# Strain compensation in Ge co-doped with boron and gallium: limits and scaling

Dear colleague,

Boron and gallium cancel each other's lattice misfit in germanium at one concentration ratio, fixed by their two size coefficients. After a drive-in, the ratio of diffusivities decides whether that cancellation can hold at every depth.

## Premises and dimensional analysis

Let dopant 1 be boron and dopant 2 gallium, with $C_i$ the concentration of substitutional atoms. The misfit $f=(a_{\rm doped}-a_{\rm Ge})/a_{\rm Ge}$ refers to unconstrained lattices. I take it as linear in composition:

$$f=b_1C_1+b_2C_2,\qquad b_1<0<b_2 .$$

Each $b_i$ is a volume and each $C_i$ an inverse volume, so the products $b_iC_i$ are pure numbers. Dividing by the gallium term leaves one group:

$$\frac{f}{b_2C_2}=1-\rho,\qquad \rho=\frac{|b_1|C_1}{b_2C_2}.$$

The misfit vanishes at $\rho=1$, that is, at

$$\boxed{\frac{C_1}{C_2}=r_*=-\frac{b_2}{b_1}}$$

For the numbers I use assumed coefficients $b_1=$ -6 × 10⁻²⁴ cm$^3$ and $b_2=$ 10⁻²⁴ cm$^3$. They give $r_*=$ 0.167. At a gallium concentration of 2 × 10²⁰ cm$^{-3}$ the model needs 3.33 × 10¹⁹ cm$^{-3}$ of boron.

## Small and large concentrations and coefficients

All four parameters act through $\rho$ once the misfit is scaled:

- **Gallium-dominated, $\rho\ll1$** (small $C_1$ or $|b_1|$, large $C_2$ or $b_2$): $f=b_2C_2(1-\rho)$. The leading value is $b_2C_2$ and the relative correction is $-\rho$.
- **Boron-dominated, $\rho\gg1$** (the reverse): $f=b_1C_1(1-1/\rho)$. The leading value is $b_1C_1$ and the relative correction is $-1/\rho$.

The two leading values have equal magnitude at $\rho=1$. Their signs are opposite, so the crossover is the compensation point itself.

The boron share of all acceptors at compensation is $y=r_*/(1+r_*)$. It tends to $r_*(1-r_*)$ for small $r_*$ and to $1-1/r_*$ for large $r_*$, with the crossover $y=1/2$ at $b_2=|b_1|$. Here $y=$ 0.143.

Suppose you tolerate $|f|\le f_t$. Then $C_1$ may deviate from $r_*C_2$ by $\pm f_t/|b_1|$, whatever the gallium concentration. The relative window, $\pm f_t/(b_2C_2)$, shrinks as $1/C_2$. Below $C_2=f_t/b_2$ gallium alone meets the tolerance. For $f_t=$ 5 × 10⁻⁵ this crossover lies at 5.00 × 10¹⁹ cm$^{-3}$, and the boron window is ±8.33 × 10¹⁸ cm$^{-3}$.

## From misfit to stress

Let the doped layer be coherent with a thick, flat, undoped Ge(001) substrate. Its in-plane strain, relative to its own relaxed lattice, is $-f/(1+f)=-f+O(f^2)$. With a free surface, the normal stress vanishes, which sets the normal strain to $-2C_{12}/C_{11}$ times the in-plane strain. Linear elasticity, with the constants of undoped Ge and tension positive, then gives

$$\sigma=-Mf,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The compiled values $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015) yield $M=$ 141 GPa. Without boron, the model layer has $f=$ 2.00 × 10⁻⁴ and $\sigma=$ −28.3 MPa. At $\rho=1$ both vanish.

## The hole contribution

Both dopants are acceptors. Suppose each supplies one hole, and each hole adds a misfit $b_h$ per unit concentration. If $b_1$ and $b_2$ describe atomic size alone, both coefficients shift by $b_h$:

$$r_h=\frac{b_2+b_h}{|b_1|-b_h}.$$

Its regimes are:

- **Small $|b_h|$:** $r_h\simeq r_*\left[1+b_h\left(1/b_2+1/|b_1|\right)\right]$. The correction term reaches unit magnitude at $|b_h|=b_2|b_1|/(b_2+|b_1|)$, here 8.57 × 10⁻²⁵ cm$^3$.
- **Near $b_h=-b_2$:** with $\delta=b_2+b_h$ and $S=|b_1|+b_2$, $r_h\simeq(\delta/S)(1+\delta/S)$. The required boron goes to zero.
- **Near $b_h=|b_1|$:** $r_h=S/(|b_1|-b_h)-1$, which diverges as $b_h$ approaches $|b_1|$ from below.
- **Large $|b_h|$:** $r_h\simeq-1-S/b_h$. A negative ratio means that no mixture compensates.

An assumed $b_h=$ -2 × 10⁻²⁵ cm$^3$ changes the ratio from 0.167 to 0.129. Coefficients measured on fully ionised, singly doped layers already contain $b_h$, so it must not be added again. Below, $b_1$ and $b_2$ are such total coefficients, with the numerical values assumed at the start.

## Drive-in: the ratio of diffusivities

Let both dopants start as thin surface sources with areal doses $Q_i$. The surface is sealed, the anneal isothermal, and the diffusivities $D_i$ are constant and independent. Then

$$C_i(x,t)=\frac{2Q_i}{\sqrt\pi\,L_i}e^{-x^2/L_i^2},\qquad L_i=2\sqrt{D_it}.$$

The new dimensionless group is $m=D_1/D_2=(L_1/L_2)^2$. I treat $m<1$; for $m>1$, exchange the dopant labels. There are now two different compensation conditions.

**Surface compensation.** Setting $f(0)=0$ requires $Q_1/Q_2=r_*\sqrt m$. Below the surface,

$$f(x)=b_2C_2(0)\left[e^{-x^2/L_2^2}-e^{-x^2/(mL_2^2)}\right].$$

The bracket is zero at both ends and positive between them. Setting its derivative to zero gives one interior point, the maximum:

$$x_p=L_2\sqrt{\frac{m\ln(1/m)}{1-m}},\qquad \frac{f(x_p)}{b_2C_2(0)}=G(m)=(1-m)\,m^{m/(1-m)} .$$

Since $d\ln G/dm=\ln m/(1-m)^2<0$, the residue falls steadily as the diffusivities approach each other. Its limits follow by expanding $\ln G$:

- **$m\to1$:** with $\varepsilon=1-m$, $G\simeq(\varepsilon/e)(1+\varepsilon/2)$.
- **$m\to0$:** $G\simeq1-m[1+\ln(1/m)]$.

I place the crossover at $G=1/2$, which occurs at $m=$ 0.227.

**Dose compensation.** Setting $\int_0^\infty f\,dx=0$ requires $Q_1/Q_2=r_*$. This cancels the net film force per width, but leaves

$$f(0)=b_2C_2(0)\left(1-\frac1{\sqrt m}\right).$$

For $m\to1$ the bracket is $-\varepsilon/2-3\varepsilon^2/8$ to second order; for $m\to0$ it is $-1/\sqrt m$ with correction $+1$. Below $m=1/4$ the surface misfit exceeds in magnitude that of gallium alone.

The two conditions coincide at $m=1$. Under surface compensation the force per width is

$$F=-M\int_0^\infty f\,dx=-Mb_2Q_2(1-\sqrt m).$$

At fixed doses, $x_p$ grows as $t^{1/2}$, the peak misfit falls as $t^{-1/2}$, and $F$ stays constant. A longer anneal therefore lowers the peak misfit without removing the force.

## Numbers for the driven-in layer

Take an assumed $m=$ 0.1, a gallium diffusion length $L_2=$ 100 nm and the gallium concentration above as the surface value. The gallium dose is then 1.77 × 10¹⁵ cm$^{-2}$.

| Quantity | Surface compensation | Dose compensation |
|---|---:|---:|
| Boron dose (cm$^{-2}$) | 9.34 × 10¹³ | 2.95 × 10¹⁴ |
| Surface misfit | 0 | −4.32 × 10⁻⁴ |
| Surface stress (MPa) | 0 | 61.1 |
| Force per width (N/m) | −1.71 | 0 |

With surface compensation, the buried misfit peaks at 50.6 nm with $f=$ 1.39 × 10⁻⁴ and $\sigma=$ −19.7 MPa. These results belong to the model with its assumed coefficients and diffusivity ratio.

Depth $x$ is the horizontal coordinate for the misfit $f$ under each compensation condition and for gallium alone, with $m=$ 0.1, $L_2=$ 100 nm, $b_2=$ 10⁻²⁴ cm$^3$ and a gallium surface concentration of 2 × 10²⁰ cm$^{-3}$ held fixed. Surface compensation leaves a buried positive peak, whereas dose compensation leaves a negative misfit at the surface and a positive one deeper down. Far below the surface, both curves merge with that of gallium alone.

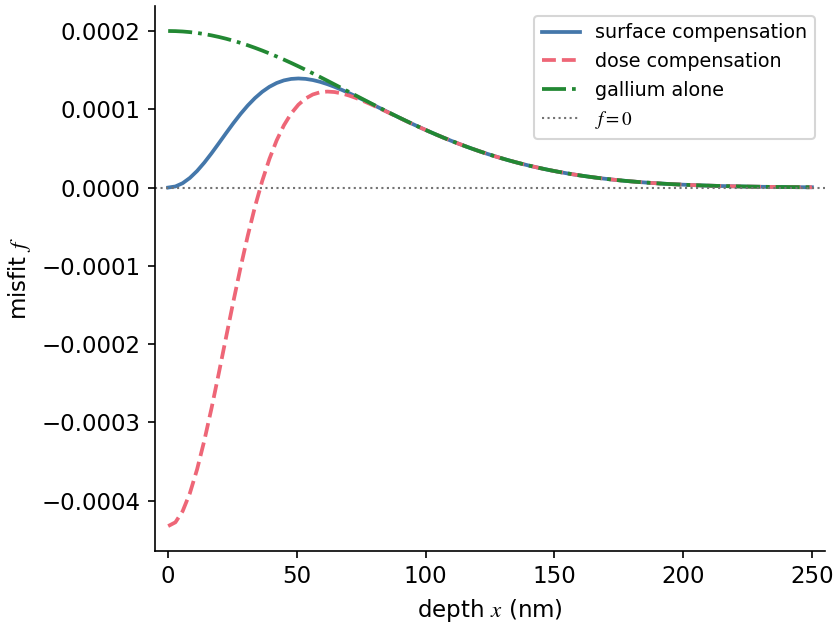

For your dose plan, choose $Q_1/Q_2=r_*\sqrt m$ if the surface must be free of misfit, and $Q_1/Q_2=r_*$ if the net film force must vanish. With unequal diffusivities, one pair of thin-source doses cannot do both.